# Band edges from normalised tunnelling conductance

## 1. Task and readings

A tip faces a GaAs(110) surface in vacuum at fixed separation $z$. The sweep yields the conductance $G=dI/dV$ and a broadened record $Y$ of $I/V$. Wanted: the two band edges, the gap, the separation, and their errors.

Conventions:

- $e>0$, and $V$ is the sample bias relative to the tip.
- $E$ is counted from the sample Fermi level, so the tip Fermi level lies at $E=eV$.
- $V_c>0$ and $V_v<0$ are the biases at which the tip Fermi level meets the conduction and valence edges. The gap is $E_g=e(V_c-V_v)$.

The readings below are made for the exercise. $Y$ and $G$ are in pA/V. $Y_-$, $Y_0$, $Y_+$ belong to bias magnitudes $|V|-\delta$, $|V|$, $|V|+\delta$.

| No. | $V$ (V) | $Y_-$ | $Y_0$ | $Y_+$ | $G$ |
|---|---|---|---|---|---|
| 1 | 1.0 | 30.5 | 38.1 | 44.7 | 107.3 |
| 2 | 2.0 | 87.5 | 93.1 | 98.8 | 211.3 |
| 3 | −1.2 | 20.9 | 26.2 | 31.0 | 86.2 |
| 4 | −2.0 | 55.6 | 59.6 | 63.7 | 143.7 |

The grid step is $\delta=$ 0.1 V. The broadening kernel falls by a factor $1/\mathrm e$ over $w=$ 0.1 V, where $\mathrm e$ is the base of natural logarithms. Each stored $Y$ has standard error $\sigma_Y=$ 0.1 pA/V and each $G$ has $\sigma_G=$ 0.2 pA/V. These errors are independent and enter after the broadening. Biases, $\delta$ and $w$ are taken as free of error.

Readings 1 to 3 fix the parameters. Reading 4 is held back as a test.

## 2. The normalised conductance

Premises: planar tunnelling, constant tip density of states, sharp Fermi steps, no field penetration into the sample, and a barrier replaced by its mean height. With $\phi$ the mean of the two work functions and $m$ the free-electron mass,

$$I=C\int_0^{eV}\rho_s(E)\,T(E,V)\,dE,\qquad T=\exp\!\left[-\frac{2z}{\hbar}\sqrt{2m\left(\phi+\tfrac{eV}{2}-E\right)}\right].$$

The bias enters through the upper limit and through $T$. Differentiate, then divide numerator and denominator by $T(eV,V)$:

$$g\equiv\frac{dI/dV}{I/V}=\frac{\rho_s(eV)+A}{B},$$

$$A=\frac1e\int_0^{eV}\rho_s(E)\,\frac{\partial_V T(E,V)}{T(eV,V)}\,dE,\qquad B=\frac1{eV}\int_0^{eV}\rho_s(E)\,\frac{T(E,V)}{T(eV,V)}\,dE.$$

Consequences:

- $C$ cancels, and so does the common factor $T(eV,V)$. The ratio $T(E,V)/T(eV,V)$ keeps the difference of two exponents, which is proportional to $z$. So $g$ retains a dependence on $z$, and this makes $z$ accessible.
- Metal: let $\rho_s$ be continuous and positive at $E=0$. For $V\to0$, $A\to0$ and $B\to\rho_s(0)$, so $g\to1$.
- Onset: let $\rho_s\propto(E-eV_0)^{p-1}$ above an edge at $V_0>0$, with $p>0$ and no states between $0$ and $eV_0$. Near the edge $T$ is smooth, so $I\propto(V-V_0)^p$ to leading order and
$$g\to\frac{pV}{V-V_0}.$$

## 3. Model of the two edges

Two further premises close the model.

1. The density of states is zero in the gap and constant beyond each edge. The two constants may differ. This is $p=1$.
2. The exponent of $T$ is expanded to first order in $eV/2-E$. Section 9 tests this step.

With $\kappa_0=\sqrt{2m\phi}/\hbar$ the second premise gives

$$T=T_0\exp\!\left[2b\left(\frac Ee-\frac V2\right)\right],\qquad b=\frac{e\kappa_0z}{2\phi}.$$

For $V>V_c$ the integral runs from $eV_c$ to $eV$:

$$I\propto e^{-bV}\,\frac{e^{2bV}-e^{2bV_c}}{2b}=\frac{e^{bV_c}}{b}\,\sinh[b(V-V_c)].$$

For $V<V_v$ the same integration gives $|I|\propto\sinh[b(V_v-V)]$. Let $s$ be the distance of the bias from its edge: $s=V-V_c$ or $s=V_v-V$. On both sides

$$h\equiv\frac{g}{|V|}=\frac{G}{|I|}=b\coth(bs).$$

The prefactors have dropped out, so the two densities of states need not be known. For $bs\to0$, $h\to1/s$, which is the onset law with $p=1$.

Three unknowns remain: $b$, $V_c$ and $V_v$.

## 4. Undoing the broadening

In the gap $I$ and $G$ vanish, so the raw quotient is $0/0$. The record therefore stores a weighted mean of $y_n=I(V_n)/V_n$ over the sweep:

$$Y_n=\frac{1-q}{1+q}\sum_m q^{|n-m|}y_m,\qquad q=e^{-\delta/w}.$$

Since $Y_n>0$ in the gap, $G/Y$ is zero there. Outside the gap $G/Y$ differs from $g$ wherever $Y\ne y$, so $y$ has to be recovered.

Form $(1+q^2)Y_n-q(Y_{n+1}+Y_{n-1})$ and collect the weight of each $y_m$.

- For $m\neq n$: $q^{|n+1-m|}+q^{|n-1-m|}=q^{|n-m|}(q+1/q)$. Times $q$, this equals $(1+q^2)q^{|n-m|}$, and the weight cancels.
- For $m=n$: the weight is $(1+q^2)-2q^2=1-q^2$, times the prefactor $(1-q)/(1+q)$. This is $(1-q)^2$.

Hence

$$y_n=\frac{(1+q^2)Y_n-q(Y_{n+1}+Y_{n-1})}{(1-q)^2}.$$

Three neighbouring numbers suffice. The derivation assumes nothing about the shape of $y$, so it holds across an edge as well.

With $q=$ 0.368:

| No. | $Y_0$ (pA/V) | $y$ (pA/V) | $g=G/y$ | $h$ (1/V) |
|---|---|---|---|---|
| 1 | 38.1 | 39.02 | 2.750 | 2.750 |
| 2 | 93.1 | 93.01 | 2.272 | 1.136 |
| 3 | 26.2 | 26.66 | 3.233 | 2.694 |
| 4 | 59.6 | 59.51 | 2.415 | 1.207 |

## 5. Solving for the parameters

**Eliminate the edge.** Readings 1 and 2 share $V_c$, so $s_2-s_1=V_2-V_1\equiv d$. The addition theorem

$$\coth(x_2-x_1)=\frac{1-\coth x_1\coth x_2}{\coth x_2-\coth x_1}$$

with $x_i=bs_i$ and $\coth x_i=h_i/b$ turns into

$$b\coth(bd)\,(h_1-h_2)=h_1h_2-b^2.$$

This contains $b$ alone.

**One root.** Let $h_1>h_2$. The left side rises with $b$ and the right side falls, so there is at most one positive root.

- At $b\to0$ the left side is the smaller one if $1/h_2-1/h_1<d$. Here 0.517 V is less than 1.00 V.
- At $b=h_2$ the left side minus the right side is $h_2(h_1-h_2)[\coth(h_2d)-1]>0$.

So the root exists and lies below $h_2$. The inverse hyperbolic tangents below are then real.

**Result for the barrier parameter:** $b=$ 1.002 1/V.

**Edges.** Invert $h=b\coth(bs)$:

$$s_i=\frac1b\,\mathrm{artanh}\frac b{h_i},\qquad V_c=V_1-s_1,\qquad V_v=V_3+s_3.$$

- $s_1=$ 0.381 V, so $V_c=$ 0.619 V.
- $s_3=$ 0.390 V, so $V_v=$ -0.810 V.
- $E_g=$ 1.429 eV.

## 6. How the errors carry through

**From $Y$ to $y$.** The three stored numbers have independent errors, so

$$\sigma_y=M\sigma_Y,\qquad M=\frac{\sqrt{(1+q^2)^2+2q^2}}{(1-q)^2}.$$

Here $M=$ 3.13 and $\sigma_y=$ 0.313 pA/V. $M$ rises with $q$ and grows as $\sqrt6/(1-q)^2$ for $q\to1$. At fixed $w$ and fixed $\sigma_Y$, a finer grid thus increases $\sigma_y$.

**From $y$ to $h$.** With $h=G/(y|V|)$,

$$\left(\frac{\sigma_h}{h}\right)^2=\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{\sigma_y}{y}\right)^2.$$

The readings use separate triples, so the errors of the $h_i$ are independent.

**From $h$ to the parameters.** Differentiate $h=b\coth(bs)$:

$$\frac{\partial h}{\partial s}=-k,\quad k=h^2-b^2;\qquad \frac{\partial h}{\partial b}=a,\quad a=\frac{h-sk}{b}.$$

A shift of an edge away from zero bias shortens $s$. With $v=-V_v$,

$$dh_1=a_1db+k_1dV_c,\quad dh_2=a_2db+k_2dV_c,\quad dh_3=a_3db+k_3dv.$$

Solve the first pair with $D=k_1a_2-k_2a_1$:

$$db=\frac{k_1dh_2-k_2dh_1}{D},\qquad dV_c=\frac{a_2dh_1-a_1dh_2}{D}.$$

The third equation gives $dv=(dh_3-a_3db)/k_3$. Add $dV_c$ and $dv$:

$$\frac{dE_g}{e}=c_1dh_1+c_2dh_2+c_3dh_3,$$

$$c_1=\frac{a_2+a_3k_2/k_3}{D},\qquad c_2=-\frac{a_1+a_3k_1/k_3}{D},\qquad c_3=\frac1{k_3}.$$

Both edges depend on the same $b$, so their errors are correlated. The variance of the gap is therefore formed from the independent $h_i$:

$$\sigma_{E_g}=e\sqrt{c_1^2\sigma_{h1}^2+c_2^2\sigma_{h2}^2+c_3^2\sigma_{h3}^2}.$$

| No. | $\sigma_h$ (1/V) | $c$ (V²) | Share $e\lvert c\rvert\sigma_h$ (meV) |
|---|---|---|---|
| 1 | 0.0226 | 0.157 | 3.56 |
| 2 | 0.00397 | −0.108 | 0.430 |
| 3 | 0.0322 | 0.160 | 5.15 |

Standard errors:

- $b$: 0.0056 1/V
- $V_c$: 3.5 mV
- $V_v$: 5.2 mV
- $E_g$: 6.3 meV

**Division of labour.** For $bs\to0$, $a\to\tfrac23bs$ and $k\to1/s^2$: a reading near the edge responds to the edge and hardly to $b$. For $bs\to\infty$, $a\to1$ and $k\to0$: a distant reading responds to $b$. This is why one reading of the conduction pair is near and the other far.

**Choice of the near reading.** Hold $b$ fixed. Since $y=G/(h|V|)$, the error of an edge caused by $\sigma_y$ is

$$\frac{\sigma_h}{k}=\frac{|V|\sigma_y}{G}\,\frac{h^2}{h^2-b^2}.$$

As the bias approaches the edge, $h\to\infty$ and this tends to $|V_0|\sigma_y/G_0$, where $V_0$ is the edge and $G_0$ the conductance just beyond it. The part caused by $\sigma_G$ is $(h/k)\sigma_G/G$, which tends to zero. At the valence edge $G_0=G_3/\cosh(bs_3)$, which gives a limit of 3.2 mV. At reading 3 the $\sigma_y$ part is 5.0 mV.

## 7. Test with the fourth reading

Reading 4 has not been used. The inferred $b$ and $V_v$ predict

$$h_4^{\rm pred}=b\coth[b(V_v-V_4)].$$

The prediction inherits errors from $b$ and from $h_3$:

$$dh_4^{\rm pred}=\left(a_4-\frac{k_4a_3}{k_3}\right)db+\frac{k_4}{k_3}\,dh_3,$$

with $a_4$ and $k_4$ taken at the predicted $h_4$. These two errors are independent of each other and of the measured $h_4$.

- Predicted: 1.2051 1/V
- Measured: 1.2074 1/V
- Standard error of the difference: 0.0079 1/V

The difference is smaller than its standard error. The fourth reading is therefore compatible with one common $b$ for both polarities.

The test with the fourth reading compares the measured $h_4$ with the curve $h=b\coth(bs)$, plotted here against the distance $s$ from the respective edge, with $b$ held at the inferred 1.002 1/V. Readings 1 to 3 lie on the curve by construction, whereas reading 4 was held back and still falls on it at the scale of the plot. Towards the edge the curve approaches the onset law $1/s$, and far from the edge it levels off towards $b$.

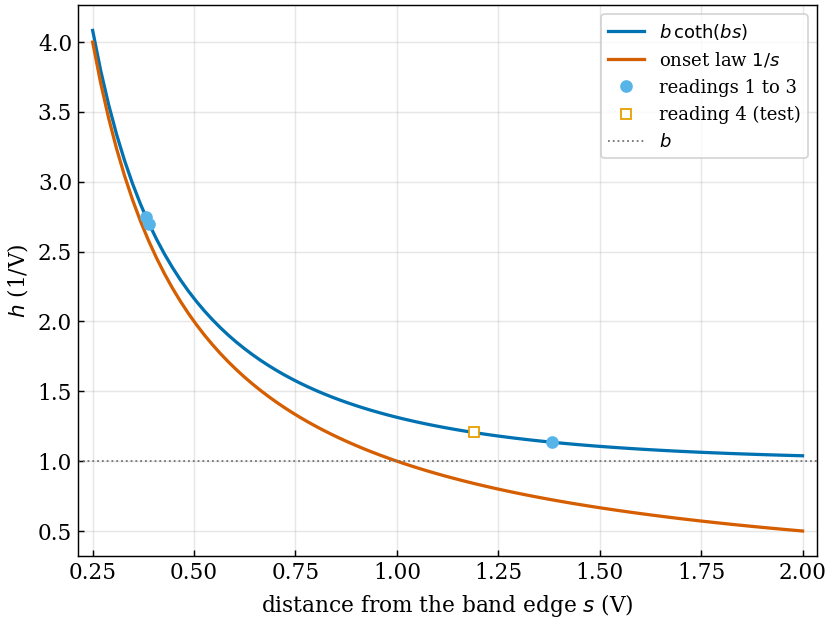

## 8. What the broadening does to the gap

Suppose $Y_0$ is used in place of $y$ in readings 1 to 3, with all else unchanged. The equations of section 5 then return a gap of 1.447 eV. This is 17.7 meV above the value found with the broadening undone, more than twice the standard error. For these readings the step of section 4 is required.

## 9. Separation and the square-root barrier

**Separation.** The data fix $b$, hence $z/\sqrt\phi$:

$$z=\frac{2\phi b}{e\kappa_0}=\frac{\hbar b}{e}\sqrt{\frac{2\phi}{m}},\qquad \left(\frac{\sigma_z}{z}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_\phi}{2\phi}\right)^2.$$

Take an assumed $\phi=$ 4.5 eV with an assumed standard error of 0.5 eV. Then $z=$ 0.829 nm with a standard error of 0.046 nm. The barrier height contributes more to it than the readings do.

**Test of the expansion.** Return to the unexpanded $T$ of section 2. Insert the inferred $V_c$, $V_v$ and $z$ with the assumed $\phi$, and evaluate $(\rho_s+A)/B$ at the three biases:

| No. | $h$, expanded exponent (1/V) | $h$, square root (1/V) |
|---|---|---|
| 1 | 2.750 | 2.767 |
| 2 | 1.136 | 1.208 |
| 3 | 2.694 | 2.690 |

Now treat the last column as data and pass it through section 5. The output differs from the parameters that were put in:

- The gap comes out changed by −6.0 meV, less than one per cent of its value.
- $b$, and with it $z$ at fixed $\phi$, comes out changed by 9.6 per cent, more than its standard error from the readings.

In this model system the gap is thus less sensitive, in relative terms, to the form of the barrier than the separation is.

## 10. Result

| Quantity | Value | Standard error |
|---|---|---|
| $V_c$ (V) | 0.619 | 0.004 |
| $V_v$ (V) | -0.810 | 0.005 |
| $E_g$ (eV) | 1.429 | 0.006 |
| $b$ (1/V) | 1.002 | 0.006 |
| $z$ (nm), assumed $\phi$ | 0.83 | 0.05 |

The errors of the first four rows are those of the readings, under the premises of sections 2 and 3. The compiled band gap of GaAs is 1.42 eV (300 K; Wing 2021). The inferred gap lies 9.0 meV above it, less than two standard errors.